# How much of a shaped anode current reaches the wafer?

An anode whose current density varies with radius can change the current distribution on a wafer. The electrolyte, the wafer interface and the metal film each weaken the pattern on its way. This guide derives the factor by two methods. At each **Predict**, cover the lines below it and write your answer first.

## 1. The cell and its conventions

An insulated cylinder of radius $R$ holds electrolyte of uniform conductivity $\kappa$. The wafer lies at $z=0$ and the anode at $z=L$. Both fill the cross-section. Current density is counted positive towards the wafer, that is, along $-z$.

- **Anode.** The current density is imposed: a uniform mean plus a pattern $a\,J_0(kr)$.
- **Interface.** The potential step from film to electrolyte is a constant plus $\rho\, i$, where $i$ is the local current density and $\rho$ is an area resistance.
- **Film.** The metal is a sheet of uniform sheet resistance $R_s$, with a potential $V(r)$ that depends on radius alone. A concentric contact ring at $r=R$ collects the current.

Compare two steady states with the same mean current, one with the pattern and one without. Every equation of the model is linear apart from the constant in the interface law, and that constant cancels in the difference. From here on, $\phi$, $V$ and $i$ denote differences between the two states.

**Predict.** Which values of $k$ let the pattern keep its shape all the way to the wafer?

**Check.** No current may enter the wall, so the radial slope of $J_0(kr)$ must vanish at $r=R$. Since $J_0'(x)=-J_1(x)$, the condition is

$$J_1(kR)=0,\qquad k>0 .$$

The same condition makes the pattern carry no net current:

$$\int_0^R J_0(kr)\,r\,dr=\frac{R\,J_1(kR)}{k}=0 .$$

The ring therefore collects the same total current in both states, and the difference state has no sheet current at the film edge.

Let $b\,J_0(kr)$ be the resulting change of current density at the wafer. The quantity sought is $T=b/a$. The claim is

$$\boxed{T=\frac{1}{\cosh kL+\kappa\left(k\rho+\dfrac{R_s}{k}\right)\sinh kL}}$$

## 2. First derivation: match the potentials

### The film

Let $K$ be the radial sheet current, positive outwards. Ohm's law gives $K=-V'(r)/R_s$. Current arriving from the electrolyte feeds the sheet, so

$$\frac1r\frac{d}{dr}(rK)=i
\quad\Rightarrow\quad
\frac1r\frac{d}{dr}\left(r\frac{dV}{dr}\right)=-R_s\,i .$$

**Predict.** For $i=b\,J_0(kr)$, what is $V$? Watch the sign.

**Check.** The radial Laplacian multiplies $J_0(kr)$ by $-k^2$. The two minus signs cancel:

$$V=\frac{R_s}{k^2}\,b\,J_0(kr).$$

A constant common to $V$ and $\phi$ drives no current and is set to zero. The edge slope of this $V$ vanishes because $J_1(kR)=0$, as required.

Adding the interface step gives the electrolyte potential next to the wafer:

$$\phi(r,0)=Z\,b\,J_0(kr),\qquad Z=\rho+\frac{R_s}{k^2}.$$

For this mode, film and interface act as one area resistance $Z$.

### The electrolyte

With uniform $\kappa$, charge conservation gives $\nabla^2\phi=0$. Try $\phi=f(z)J_0(kr)$. Then $f''=k^2f$, so

$$f(z)=A\cosh kz+B\sinh kz .$$

Current towards the wafer is $\kappa\,\partial\phi/\partial z$. The two conditions at $z=0$ are

$$A=Zb,\qquad \kappa kB=b .$$

**Predict.** Both constants are now fixed by $b$. Which condition remains, and what does it give?

**Check.** The anode current remains. At $z=L$,

$$a=\kappa k\,(A\sinh kL+B\cosh kL)
=b\left(\cosh kL+\kappa kZ\sinh kL\right).$$

Since $kZ=k\rho+R_s/k$, division gives the boxed result.

### Is this the only solution?

Suppose two solutions share the same anode current. Let $\phi$, $V$ and $i$ now stand for the difference between them. Multiply $\nabla^2\phi=0$ by $\kappa\phi$ and integrate over the electrolyte. The anode and wall terms vanish, which leaves

$$\kappa\int|\nabla\phi|^2\,d^3r=-\int\phi(r,0)\,i\,dA
=-\int V\,i\,dA-\rho\int i^2\,dA .$$

The film equation, with no edge current, gives $\int V\,i\,dA=R_s^{-1}\int|\nabla V|^2\,dA$. Hence

$$\kappa\int|\nabla\phi|^2\,d^3r+\rho\int i^2\,dA+\frac1{R_s}\int|\nabla V|^2\,dA=0 .$$

For positive $\kappa$, $\rho$ and $R_s$, each term must vanish. The two solutions carry the same current.

## 3. Second derivation: minimise the Joule power

This route uses currents and no potentials. It rests on Thomson's principle: in a system of positive linear resistances with prescribed terminal currents, the actual current has the least Joule power among all charge-conserving currents with those terminal values. For the difference state, the terminal values are $a\,J_0(kr)$ at the anode and zero at the wall and the film edge.

### Step 1: describe the allowed currents

Let the current density towards the wafer be $g(z)J_0(kr)$, with $g(L)=a$ and $g(0)=b$. The amplitude $b$ is free.

**Predict.** If $g$ changes with height, where does the current go?

**Check.** It flows sideways. Charge conservation reads

$$\frac1r\frac{\partial}{\partial r}(r j_r)=g'(z)J_0(kr).$$

Because $\dfrac{d}{dr}\left[rJ_1(kr)\right]=kr\,J_0(kr)$, the solution that is regular on the axis is

$$j_r=\frac{g'(z)}{k}J_1(kr).$$

In the film, the same identity gives

$$K=\frac bk J_1(kr).$$

Both vanish at $r=R$.

May other radial patterns take part? The power is a strictly convex function of the current, so its minimiser is unique and shares the rotation and mirror symmetry of the terminal currents. It has no azimuthal component. Its vertical current can be expanded at each height in a constant and the functions $J_0(k_mr)$ with $J_1(k_mR)=0$. The constant has zero amplitude, because the net current is zero at every height. The functions $J_0(k_mr)$ are mutually orthogonal with weight $r$, and so are the $J_1(k_mr)$. The power is therefore a sum of separate non-negative contributions. Every mode other than the imposed one has zero anode amplitude, and its least power is zero, reached with zero current. One mode suffices.

### Step 2: write the power

The vertical flow brings in $J_0^2$, and the sideways flow brings in $J_1^2$. Integration by parts relates them:

$$\int_0^R J_1^2\,r\,dr
=-\frac1k\Big[rJ_1J_0\Big]_0^R+\frac1k\int_0^R J_0\,\frac{d(rJ_1)}{dr}\,dr
=\int_0^R J_0^2\,r\,dr ,$$

where both functions have argument $kr$. Let $N=2\pi\int_0^RJ_0^2(kr)\,r\,dr$. The power in electrolyte, interface and film is

$$\frac PN=\frac1\kappa\int_0^L\left(g^2+\frac{g'^2}{k^2}\right)dz+\left(\rho+\frac{R_s}{k^2}\right)b^2 .$$

**Predict.** The first term favours small $g$. What does the second term oppose?

**Check.** It opposes rapid change of $g$, since a change with height requires sideways current. The minimum balances the two costs.

### Step 3: minimise at fixed $b$

Take

$$g_*(z)=\frac{b\sinh k(L-z)+a\sinh kz}{\sinh kL},$$

which has the required end values and obeys $g_*''=k^2g_*$. Any other allowed profile is $g_*+h$ with $h(0)=h(L)=0$. The part of the integral linear in $h$ is

$$2\int_0^L\left(g_*h+\frac{g_*'h'}{k^2}\right)dz
=2\int_0^L h\left(g_*-\frac{g_*''}{k^2}\right)dz=0 .$$

The part quadratic in $h$ is positive unless $h=0$. So $g_*$ gives the minimum, and integration by parts gives its value:

$$\int_0^L\left(g_*^2+\frac{g_*'^2}{k^2}\right)dz
=\frac{\left[g_*g_*'\right]_0^L}{k^2}
=\frac{(a^2+b^2)\cosh kL-2ab}{k\sinh kL}.$$

### Step 4: minimise over $b$

**Predict.** Insert this value into $P/N$ and set the derivative with respect to $b$ to zero. What appears?

**Check.**

$$\frac{2b\cosh kL-2a}{\kappa k\sinh kL}+2\left(\rho+\frac{R_s}{k^2}\right)b=0 .$$

Multiply by $\tfrac12\kappa k\sinh kL$:

$$b\left[\cosh kL+\kappa\left(k\rho+\frac{R_s}{k}\right)\sinh kL\right]=a .$$

The second derivative is positive, so this is the minimum. The ratio $b/a$ is the boxed result again.

## 4. Read the formula

**Predict.** Does a finer pattern get through better or worse? Note that $R_s/k$ falls as $k$ rises.

**Check.** Worse. The film contributes $\kappa R_s\sinh(kL)/k$ to $1/T$, and

$$\frac{\sinh kL}{k}=L+\frac{k^2L^3}{6}+\dots$$

has positive coefficients throughout. So do the series of $\cosh kL$ and $k\sinh kL$. Hence $1/T$ rises with $k$ at fixed cell parameters. Its limit for $k\to0$ is $1+\kappa R_sL$, which gives

$$0<T<\frac1{1+\kappa R_sL}.$$

The pattern keeps its sign and loses amplitude.

## 5. Second mode on a 150 mm wafer

Consider a model of a thick nickel film on a wafer of diameter 150 mm, with a gap $L=$ 20 mm. The other parameters are assumed: $\kappa=$ 10 S/m, $\rho=$ 2 Ω cm² and $R_s=$ 0.02 Ω per square. The numerical results belong to this model.

The second positive zero of $J_1$ is 7.0156. Division by the wafer radius gives $k=$ 93.5 m⁻¹. The table sets this mode beside the first one.

| Quantity | First mode | Second mode |
|---|---|---|
| $kR$ | 3.83 | 7.02 |
| $kL$ | 1.02 | 1.87 |
| $\kappa k\rho$ | 0.102 | 0.187 |
| $\kappa R_s/k$ | 0.00391 | 0.00214 |
| $T$ | 0.589 | 0.255 |

**Predict.** Would a still thicker film let much more of the second mode through?

**Check.** At fixed resistivity, a thicker film has a smaller $R_s$. Setting $R_s=0$ gives the ceiling $T=$ 0.2553, compared with 0.2549 for the model film. Thickening can therefore raise $T$ by at most 0.17 %. The ratio of film to interface resistance for this mode, $R_s/(k^2\rho)$, is 0.0114.

## 6. Two problems

**Problem 1.** The wafer current density is to change by a second-mode pattern of amplitude 2 % of the mean. What anode amplitude is needed?

*Solution.* Divide by $T$. The anode amplitude is 7.85 % of the mean. Since $|J_0|\le1$ and this amplitude is below the mean, the anode current density keeps its sign everywhere.

**Problem 2.** At what gap does half of the second-mode amplitude reach the wafer?

*Solution.* Let $m=\kappa(k\rho+R_s/k)$ and $u=e^{kL}$. The condition $\cosh kL+m\sinh kL=2$ becomes

$$(1+m)u^2-4u+(1-m)=0 .$$

At $u=1$ the left side equals $-2$, and its leading coefficient is positive. One root therefore lies above 1, as a positive gap requires:

$$L=\frac1k\ln\frac{2+\sqrt{3+m^2}}{1+m}.$$

For the model cell this is 12.3 mm.

Both modes weaken as the gap widens, but the second falls below one half at a smaller gap than the first. The curves show $T$ against $L$ for the wafer of diameter 150 mm, with $\kappa=$ 10 S/m, $\rho=$ 2 Ω cm² and $R_s=$ 0.02 Ω per square held fixed. The vertical line marks the gap found above.

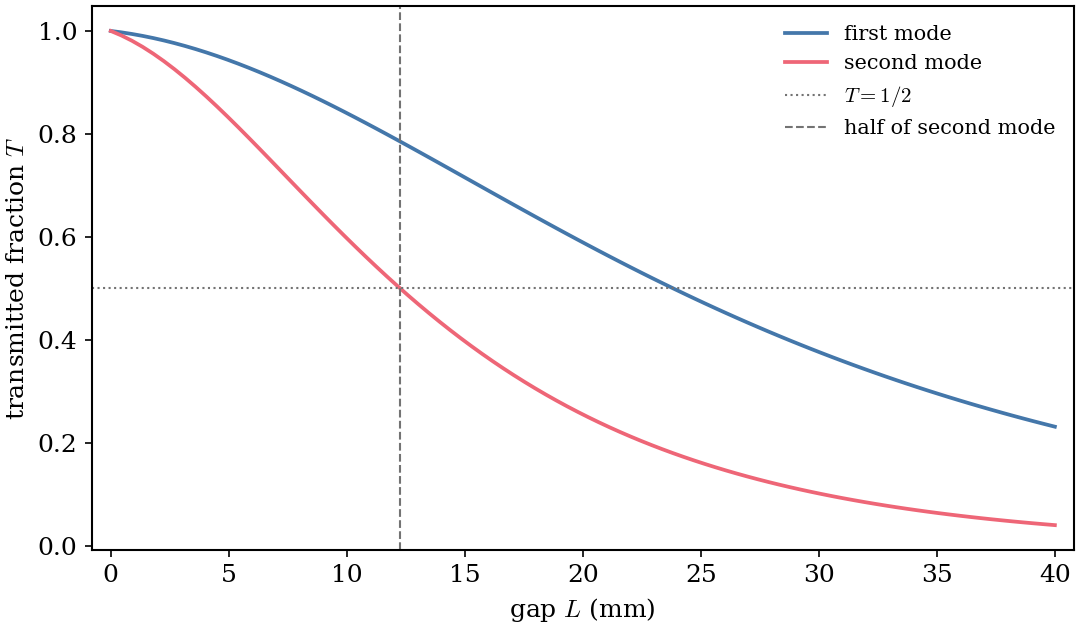

## 7. What each route assumes

**Both routes** assume a steady state, uniform $\kappa$ and $R_s$, a linear interface with constant $\rho$, an insulated cylindrical wall, an imposed anode current and a concentric edge contact. They treat the film as a sheet. They give the change caused by the anode pattern, which is added to whatever distribution the mean current produces.

**The first route** assumes Ohm's law and charge conservation at each point, written with potentials. Separation of variables supplies a solution, and the energy identity shows that its current is unique.

**The second route** assumes Thomson's principle, which requires positive linear resistances and prescribed terminal currents. It also uses the completeness and orthogonality of the radial modes. Charge conservation is built into the trial currents, and the minimum selects the amplitude at the wafer.